# Finite rotation of a vector operator

The commutators of a vector operator with the angular momentum fix its transformation under a rotation through any angle: its three components mix in the same way as those of an ordinary vector.

## 1. Premises and conventions

The indices $a,b,c$ run over the axes $x,y,z$ of a fixed right-handed frame with unit vectors $\hat{\mathbf x},\hat{\mathbf y},\hat{\mathbf z}$. Repeated indices are summed, and $\epsilon_{abc}$ is the antisymmetric symbol with $\epsilon_{xyz}=+1$. The angular momentum is written $\hbar\mathbf J$, so $\mathbf J$ is dimensionless.

**P1. Angular momentum.** The three operators $J_a$ are Hermitian and obey

$$[J_a,J_b]=i\epsilon_{abc}J_c. \tag{1}$$

**P2. Vector operator.** The three operators $V_a$ obey

$$[J_a,V_b]=i\epsilon_{abc}V_c. \tag{2}$$

They need not be Hermitian, and they need not commute with one another. By (1), $\mathbf J$ is itself a vector operator.

**P3. Axis and angle.** The axis $\mathbf n$ is a real unit vector whose components are numbers, so they commute with every operator. The angle $\theta$ is real, and $\mathbf n$, $\mathbf J$ and $\mathbf V$ do not depend on it.

**P4. State space.** The operators act on a finite-dimensional Hilbert space. Their exponential series therefore converge absolutely and may be reordered and differentiated term by term.

The rotation operator is defined as

$$U(\mathbf n,\theta)=e^{-i\theta\,\mathbf n\cdot\mathbf J}. \tag{3}$$

It is unitary because $\mathbf n\cdot\mathbf J$ is Hermitian. We use the active convention: the axes stay fixed and a state $|\psi\rangle$ is carried into $U|\psi\rangle$. The expectation value of $V_b$ in the rotated state is then $\langle\psi|U^\dagger V_bU|\psi\rangle$, so the operator to be found is

$$V_b(\theta)=U^\dagger V_bU=e^{i\theta\,\mathbf n\cdot\mathbf J}\,V_b\,e^{-i\theta\,\mathbf n\cdot\mathbf J},\qquad V_b(0)=V_b. \tag{4}$$

In an expression such as $U^\dagger\mathbf VU$, the operator $U$ acts on each of the three components separately. A numerical $3\times3$ matrix written in front of $\mathbf V$ mixes the components, which are then read as a column.

## 2. Derivation

### Step 1. The commutator with the generator

Multiply (2) by $i\,n_a$ and sum over $a$. By P3 the numbers $n_a$ can be taken inside the commutator, which gives

$$i[\mathbf n\cdot\mathbf J,V_b]=-\epsilon_{abc}n_aV_c=\epsilon_{bac}n_aV_c=(\mathbf n\times\mathbf V)_b. \tag{5}$$

The first minus sign is $i^2$. It is removed by exchanging the first two indices of $\epsilon$, and the last equality is the definition of the cross product.

### Step 2. A differential equation in the angle

From (3), $dU/d\theta=-i(\mathbf n\cdot\mathbf J)U$ and $dU^\dagger/d\theta=iU^\dagger(\mathbf n\cdot\mathbf J)$, since an operator commutes with its own exponential. The product rule applied to (4) gives

$$\frac{dV_b(\theta)}{d\theta}=iU^\dagger(\mathbf n\cdot\mathbf J)V_bU-iU^\dagger V_b(\mathbf n\cdot\mathbf J)U=U^\dagger\,i[\mathbf n\cdot\mathbf J,V_b]\,U.$$

Insert (5). The numbers $\epsilon_{bac}n_a$ pass through $U^\dagger$, leaving $U^\dagger V_cU=V_c(\theta)$, so

$$\frac{d\mathbf V(\theta)}{d\theta}=\mathbf n\times\mathbf V(\theta)=K\,\mathbf V(\theta), \tag{6}$$

where $K$ is the numerical matrix with entries $K_{bc}=\epsilon_{bac}n_a$:

$$K=\begin{pmatrix}0&-n_z&n_y\\ n_z&0&-n_x\\ -n_y&n_x&0\end{pmatrix}. \tag{7}$$

Equation (6) is linear in the components of $\mathbf V$ and contains no product of two of them. Their commutators with one another therefore do not enter the solution.

### Step 3. The solution and its uniqueness

Multiply $\mathbf V(\theta)$ by $e^{-\theta K}$ and differentiate. By (6),

$$\frac{d}{d\theta}\left[e^{-\theta K}\mathbf V(\theta)\right]=e^{-\theta K}\left[-K\mathbf V(\theta)+K\mathbf V(\theta)\right]=0.$$

Every matrix element of the bracket on the left is thus constant and equal to its value at $\theta=0$, where the bracket is $\mathbf V$. Multiplying by $e^{\theta K}$ gives

$$\mathbf V(\theta)=R(\mathbf n,\theta)\,\mathbf V,\qquad R(\mathbf n,\theta)=e^{\theta K}. \tag{8}$$

The argument applies to any solution of (6) with the initial value $\mathbf V$, so the solution is unique. It reduces the problem to the exponential of a $3\times3$ matrix, whatever the dimension of the Hilbert space.

### Step 4. The powers of $K$

For any numerical vector $\mathbf v$, the expansion of the double cross product and $\mathbf n\cdot\mathbf n=1$ give

$$K^2\mathbf v=\mathbf n\times(\mathbf n\times\mathbf v)=\mathbf n(\mathbf n\cdot\mathbf v)-\mathbf v.$$

Apply $K$ once more and use $K\mathbf n=\mathbf n\times\mathbf n=0$. With $\mathbf 1$ for the unit matrix and $\mathsf T$ for the transpose, the two results are

$$K^2=\mathbf n\mathbf n^{\mathsf T}-\mathbf 1,\qquad K^3=-K. \tag{9}$$

By induction, each further factor $K^2$ changes the sign, so for $k=0,1,2,\dots$

$$K^{2k+1}=(-1)^kK,\qquad K^{2k+2}=(-1)^kK^2.$$

### Step 5. Summing the series

Split the exponential series in (8) into its zeroth term, its odd terms and its remaining even terms:

$$e^{\theta K}=\mathbf 1+K\sum_{k=0}^\infty\frac{(-1)^k\theta^{2k+1}}{(2k+1)!}+K^2\sum_{k=0}^\infty\frac{(-1)^k\theta^{2k+2}}{(2k+2)!}.$$

The first sum is $\sin\theta$ and the second is $1-\cos\theta$. Replacing $K^2$ by means of (9) gives

$$R(\mathbf n,\theta)=\mathbf 1\cos\theta+K\sin\theta+\mathbf n\mathbf n^{\mathsf T}(1-\cos\theta). \tag{10}$$

Now let this matrix act on the column $\mathbf V$, with $K\mathbf V=\mathbf n\times\mathbf V$ and $\mathbf n\mathbf n^{\mathsf T}\mathbf V=\mathbf n(\mathbf n\cdot\mathbf V)$. Under P1–P4, and for every real $\theta$,

$$\boxed{e^{i\theta\,\mathbf n\cdot\mathbf J}\,\mathbf V\,e^{-i\theta\,\mathbf n\cdot\mathbf J}=\mathbf V\cos\theta+(\mathbf n\times\mathbf V)\sin\theta+\mathbf n(\mathbf n\cdot\mathbf V)(1-\cos\theta)} \tag{11}$$

## 3. Consequences

**The matrix $R$ is a proper rotation.** Since $K^{\mathsf T}=-K$, the transpose of $R$ is $e^{-\theta K}=R^{-1}$, so $R$ is orthogonal. Its determinant is $e^{\theta\operatorname{tr}K}=1$. Equation (10) leaves $\mathbf n$ unchanged and sends a vector $\mathbf v$ perpendicular to $\mathbf n$ into $\mathbf v\cos\theta+(\mathbf n\times\mathbf v)\sin\theta$. This is a turn through $\theta$ in the right-handed sense about $\mathbf n$; for $\mathbf n=\hat{\mathbf z}$ and $\theta=\pi/2$ it takes $\hat{\mathbf x}$ into $\hat{\mathbf y}$.

**Expectation values turn with the state.** A density operator $\rho$ is carried into $U\rho U^\dagger$. The cyclic property of the trace and (8) give

$$\langle\mathbf V\rangle_{\rm rotated}=\operatorname{tr}(U\rho U^\dagger\mathbf V)=\operatorname{tr}(\rho\,U^\dagger\mathbf VU)=R\,\langle\mathbf V\rangle. \tag{12}$$

This holds for pure and mixed states alike, and $R$ does not depend on the angular momentum quantum numbers of the state.

**The opposite ordering reverses the angle.** Because $U^\dagger(\mathbf n,\theta)=U(\mathbf n,-\theta)$, the operator $U\mathbf VU^\dagger$ is given by (11) with the sign of the sine term reversed.

**Successive rotations compose in the same order as their matrices.** Let $U_1$ act on the state first and $U_2$ second, with matrices $R_1$ and $R_2$. The entries of $R_2$ are numbers and pass through $U_1^\dagger$, so

$$(U_2U_1)^\dagger\,\mathbf V\,(U_2U_1)=U_1^\dagger(R_2\mathbf V)U_1=R_2R_1\mathbf V. \tag{13}$$

**The converse holds.** Differentiating (11) at $\theta=0$ returns (5), and choosing $\mathbf n$ along each axis in turn returns (2). The commutation rule and the finite rotation law are therefore equivalent definitions of a vector operator.

**P4 can be relaxed.** Suppose the Hilbert space is an orthogonal sum of finite-dimensional subspaces, each invariant under $\mathbf J$ and contained in the domain of $\mathbf V$. Let $P$ project onto a finite number of them. Then $P$ commutes with $\mathbf J$ and with $U$, so $P\mathbf VP$ obeys (2) on a finite-dimensional space. Equation (11) consequently holds for the matrix elements of $\mathbf V$ between any two states of these subspaces.

## 4. Rotation about $z$ and the components $V_\pm$

For $\mathbf n=\hat{\mathbf z}$ the cross product is $\hat{\mathbf z}\times\mathbf V=(-V_y,V_x,0)$, and (11) reads

$$\begin{aligned}V_x(\theta)&=V_x\cos\theta-V_y\sin\theta,\\ V_y(\theta)&=V_x\sin\theta+V_y\cos\theta,\\ V_z(\theta)&=V_z.\end{aligned} \tag{14}$$

Define $V_\pm=V_x\pm iV_y$. The first two lines combine to

$$V_x(\theta)\pm iV_y(\theta)=(\cos\theta\pm i\sin\theta)\,V_x\pm i(\cos\theta\pm i\sin\theta)\,V_y,$$

which is

$$\boxed{e^{i\theta J_z}\,V_\pm\,e^{-i\theta J_z}=e^{\pm i\theta}\,V_\pm} \tag{15}$$

The same result follows directly from (2). The commutators $[J_z,V_x]=iV_y$ and $[J_z,V_y]=-iV_x$ give $[J_z,V_\pm]=\pm V_\pm$, that is, $J_zV_\pm=V_\pm(J_z\pm1)$. Repeating this gives $J_z^kV_\pm=V_\pm(J_z\pm1)^k$, and summing the exponential series gives $e^{i\theta J_z}V_\pm=V_\pm e^{i\theta(J_z\pm1)}$. Multiplication on the right by $e^{-i\theta J_z}$ yields (15).

Now take the matrix element of (15) between eigenstates of $J_z$ with eigenvalues $m'$ and $m$:

$$\left[e^{i\theta(m'-m)}-e^{\pm i\theta}\right]\langle m'|V_\pm|m\rangle=0.$$

This must hold for every $\theta$, so $\langle m'|V_\pm|m\rangle$ vanishes unless $m'=m\pm1$. In the same way, the last line of (14) makes $\langle m'|V_z|m\rangle$ vanish unless $m'=m$.

## 5. Direct evaluation for spin 1/2

For spin 1/2, $\mathbf J=\boldsymbol\sigma/2$, where the Pauli matrices obey $\sigma_a\sigma_b=\delta_{ab}+i\epsilon_{abc}\sigma_c$. This rule gives $(\mathbf n\cdot\boldsymbol\sigma)^2=1$, so the even and odd terms of (3) sum to

$$U=C-iS\,\mathbf n\cdot\boldsymbol\sigma,\qquad C=\cos\frac\theta2,\quad S=\sin\frac\theta2.$$

Take $\mathbf V=\boldsymbol\sigma$ and multiply out:

$$U^\dagger\sigma_bU=C^2\sigma_b+iSC\,[\mathbf n\cdot\boldsymbol\sigma,\sigma_b]+S^2(\mathbf n\cdot\boldsymbol\sigma)\,\sigma_b\,(\mathbf n\cdot\boldsymbol\sigma).$$

The product rule for the Pauli matrices gives the commutator as $-2i(\mathbf n\times\boldsymbol\sigma)_b$. It also gives $(\mathbf n\cdot\boldsymbol\sigma)\sigma_b=2n_b-\sigma_b(\mathbf n\cdot\boldsymbol\sigma)$, so the triple product is $2n_b(\mathbf n\cdot\boldsymbol\sigma)-\sigma_b$. Hence

$$U^\dagger\boldsymbol\sigma U=(C^2-S^2)\,\boldsymbol\sigma+2SC\,(\mathbf n\times\boldsymbol\sigma)+2S^2\,\mathbf n(\mathbf n\cdot\boldsymbol\sigma).$$

The three coefficients are $\cos\theta$, $\sin\theta$ and $1-\cos\theta$, in agreement with (11). At $\theta=2\pi$ the operator $U$ equals $-1$ and the state changes sign. The two signs in $U^\dagger\boldsymbol\sigma U$ cancel, so the vector operator returns to itself.

## 6. A radio-frequency pulse as a rotation

### The model

**S1.** The sample contains $N$ identical, independent spins per unit volume. Each has angular momentum $\hbar\mathbf I$, with $\mathbf I$ obeying (1), and magnetic moment $\gamma\hbar\mathbf I$. We take the gyromagnetic ratio $\gamma$ to be negative.

**S2.** For $t\ge0$ each spin evolves unitarily under the Hamiltonian $H=-\gamma\hbar\,\mathbf I\cdot\mathbf B(t)$.

**S3.** During the pulse, $0\le t\le t_p$, the field is a static part plus a circularly rotating part,

$$\mathbf B(t)=B_0\hat{\mathbf z}+B_1(\hat{\mathbf x}\cos\omega t+\hat{\mathbf y}\sin\omega t),$$

with $B_0$ and $B_1$ positive. Before and after the pulse the field is $B_0\hat{\mathbf z}$.

**S4.** At $t=0$ the spins are in thermal equilibrium at temperature $T$ in the static field.

Define the angular frequencies $\omega_0=-\gamma B_0$ and $\omega_1=-\gamma B_1$, both positive by S1 and S3. During the pulse,

$$H=\hbar\left[\omega_0I_z+\omega_1(I_x\cos\omega t+I_y\sin\omega t)\right]. \tag{16}$$

### Removing the time dependence

The first line of (14), with $\mathbf J=\mathbf V=\mathbf I$ and $\theta=-\omega t$, states that

$$e^{-i\omega tI_z}\,I_x\,e^{i\omega tI_z}=I_x\cos\omega t+I_y\sin\omega t.$$

Since $I_z$ commutes with these exponentials, (16) becomes

$$H=\hbar\,e^{-i\omega tI_z}(\omega_0I_z+\omega_1I_x)\,e^{i\omega tI_z}.$$

Define the rotating-frame state $|\chi\rangle$ by $|\psi\rangle=e^{-i\omega tI_z}|\chi\rangle$ and insert it into the Schrödinger equation $i\hbar\,d|\psi\rangle/dt=H|\psi\rangle$. The derivative of the exponential contributes $\hbar\omega I_z$ on the left. Moving that term to the right gives

$$i\frac{d|\chi\rangle}{dt}=(\omega_1I_x+\Delta I_z)|\chi\rangle=\Omega\,(\mathbf n\cdot\mathbf I)|\chi\rangle,$$

where the offset $\Delta$, the rate $\Omega$ and the axis $\mathbf n$ are

$$\Delta=\omega_0-\omega,\qquad \Omega=\sqrt{\omega_1^2+\Delta^2},\qquad \mathbf n=\frac{(\omega_1,\,0,\,\Delta)}{\Omega}. \tag{17}$$

The generator is now constant in time, so $|\chi(t)\rangle=e^{-i\Omega t\,\mathbf n\cdot\mathbf I}|\chi(0)\rangle$. The two frames coincide at $t=0$, and the laboratory propagator is a product of two operators of the form (3):

$$W(t)=e^{-i\omega tI_z}\,e^{-i\Omega t\,\mathbf n\cdot\mathbf I}. \tag{18}$$

### The magnetization

The magnetization is $\mathbf M=N\gamma\hbar\langle\mathbf I\rangle$. By S4 the initial density operator is proportional to $\exp(-\hbar\omega_0I_z/k_BT)$, with $k_B$ the Boltzmann constant, and is diagonal in the eigenstates of $I_z$. The diagonal elements of $I_\pm$ vanish by Section 4, so $\mathbf M(0)=M_0\hat{\mathbf z}$.

For spin 1/2 the states $m=\pm1/2$ have energies $\pm\hbar\omega_0/2$. Their Boltzmann weights give $\langle I_z\rangle=-p/2$, where $p$ is the excess fractional population of the lower level. With $\gamma=-|\gamma|$,

$$p=\tanh\frac{\hbar\omega_0}{2k_BT},\qquad M_0=\tfrac12N|\gamma|\hbar\,p. \tag{19}$$

Applying (12) and (13) to the propagator (18) gives, at the end of the pulse,

$$\mathbf M(t_p)=M_0\,R(\hat{\mathbf z},\omega t_p)\,\mathbf u,\qquad \mathbf u=R(\mathbf n,\theta)\,\hat{\mathbf z},\qquad \theta=\Omega t_p.$$

The unit vector $\mathbf u$ is the direction of the magnetization in the rotating frame. With $\mathbf n\times\hat{\mathbf z}=(0,-\omega_1/\Omega,0)$ and $\mathbf n\cdot\hat{\mathbf z}=\Delta/\Omega$, equation (10) gives

$$\begin{aligned}u_x&=\frac{\omega_1\Delta}{\Omega^2}(1-\cos\theta),\\ u_y&=-\frac{\omega_1}{\Omega}\sin\theta,\\ u_z&=1-\frac{\omega_1^2}{\Omega^2}(1-\cos\theta).\end{aligned} \tag{20}$$

After the pulse the propagator is $e^{-i\omega_0(t-t_p)I_z}$. By (14) and (15), $M_z$ stays at $M_0u_z$, while $M_+=M_x+iM_y$ acquires a phase:

$$M_+(t)=M_0\,(u_x+iu_y)\,e^{i\omega t_p}\,e^{i\omega_0(t-t_p)}. \tag{21}$$

### The 90° pulse

On resonance, $\Delta=0$, the axis is $\hat{\mathbf x}$ and (20) reduces to $\mathbf u=(0,-\sin\theta,\cos\theta)$. The 90° pulse is defined by $\theta=\pi/2$ on resonance, so its duration is

$$t_{90}=\frac{\pi}{2\omega_1}=\frac{\pi}{2|\gamma|B_1}. \tag{22}$$

It takes $\hat{\mathbf z}$ into $\mathbf u=-\hat{\mathbf y}$. Equation (21) then becomes $M_+=-iM_0e^{i\omega_0t}$, so for $t\ge t_{90}$

$$\mathbf M(t)=M_0\,(\sin\omega_0t,\,-\cos\omega_0t,\,0). \tag{23}$$

Off resonance, let $\delta$ be the angle of the transverse part of $\mathbf u$, measured from $-\hat{\mathbf y}$ towards $+\hat{\mathbf x}$. For $0<\theta<\pi$, equation (20) and $(1-\cos\theta)/\sin\theta=\tan(\theta/2)$ give

$$\tan\delta=\frac{u_x}{-u_y}=\frac{\Delta}{\Omega}\tan\frac\theta2. \tag{24}$$

The magnetization lies in the transverse plane when $u_z=0$, which by (17) and (20) means

$$\cos\Omega t_p=-\frac{\Delta^2}{\omega_1^2}. \tag{25}$$

This equation has a solution for $|\Delta|\le\omega_1$ and none for larger offsets. In the latter case the smallest value of $u_z$, reached at $\theta=\pi$, is the positive number $(\Delta^2-\omega_1^2)/\Omega^2$.

## 7. Numerical illustration: a 90° pulse on $^{29}$Si spins in silicon

We represent the $^{29}$Si nuclei in a silicon crystal by the model S1–S4, with an assumed spin of 1/2, an assumed gyromagnetic ratio $\gamma/2\pi$ of −8.5 MHz/T and an assumed density $N$ of 2 × 10²¹ cm⁻³. The numbers below rest on these assumed parameters and are results of the model. The static field is 7 T, the rotating field has an amplitude of 1 mT, and the temperature is 300 K.

The precession frequency $\omega_0/2\pi$ is 59.5 MHz, and the rotation frequency on resonance, $\omega_1/2\pi$, is 8.50 kHz. Equation (19) gives a polarization $p$ of 4.76 × 10⁻⁶ and a magnetization $M_0$ of 2.68 × 10⁻⁵ A/m. By (22), the 90° pulse lasts **29.4 µs**.

Holding the duration at $t_{90}$ and lowering the drive frequency below resonance gives the following values from (17), (20) and (24).

| Offset $\Delta/2\pi$ (kHz) | $\theta$ (degrees) | $u_x$ | $u_y$ | $u_z$ | $\delta$ (degrees) |
|---|---|---|---|---|---|
| 0 | 90.0 | 0 | −1 | 0 | 0 |
| 2 | 92.5 | 0.233 | -0.973 | 0.012 | 13.4 |
| 5 | 104.4 | 0.546 | -0.835 | 0.072 | 33.2 |
| 10 | 139.0 | 0.866 | -0.425 | 0.264 | 63.8 |

In the three detuned rows the rotation angle exceeds a right angle, yet $u_z$ stays positive because the axis is tilted towards $\hat{\mathbf z}$. At the offset of 5 kHz, equation (25) shows that lengthening the pulse to 31.1 µs brings the magnetization into the transverse plane. The offset of 10 kHz exceeds $\omega_1/2\pi$, and no pulse length brings $u_z$ below 0.161.

Compared with a resonant pulse, which can invert the magnetization completely, a detuned pulse makes $u_z$ oscillate faster and over a smaller range. The figure shows $u_z$ from (20) against the pulse duration $t_p$ for the four offsets of the table and for $\Delta=\omega_1$, with $\omega_1/2\pi$ held at 8.50 kHz. The resonant curve crosses zero at $t_{90}$ and those for 2 and 5 kHz cross slightly later, while the curve for $\Delta=\omega_1$ only touches zero and that for 10 kHz stays above it, as (25) requires.

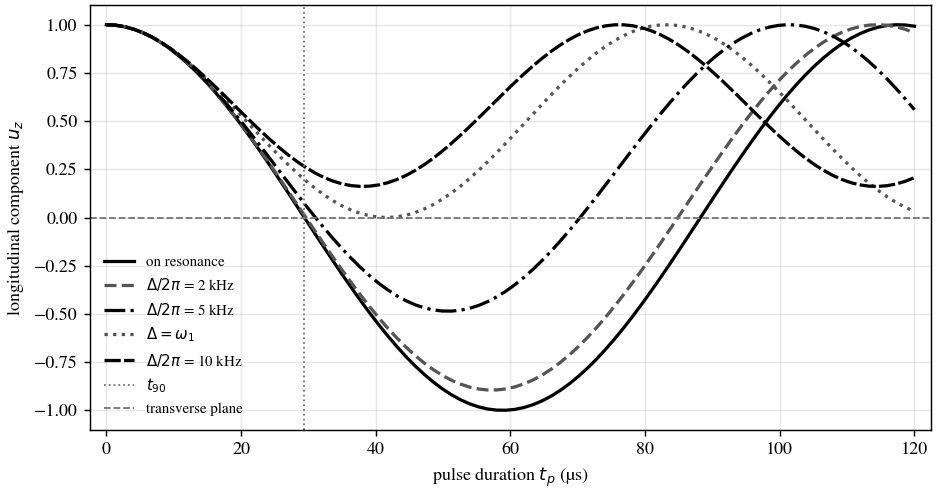

On resonance, the pulse of 29.4 µs turns the whole magnetization of 2.68 × 10⁻⁵ A/m from $+\hat{\mathbf z}$ to $-\hat{\mathbf y}$ of the rotating frame. By (23) it then precesses in the laboratory at 59.5 MHz, in the right-handed sense about the static field.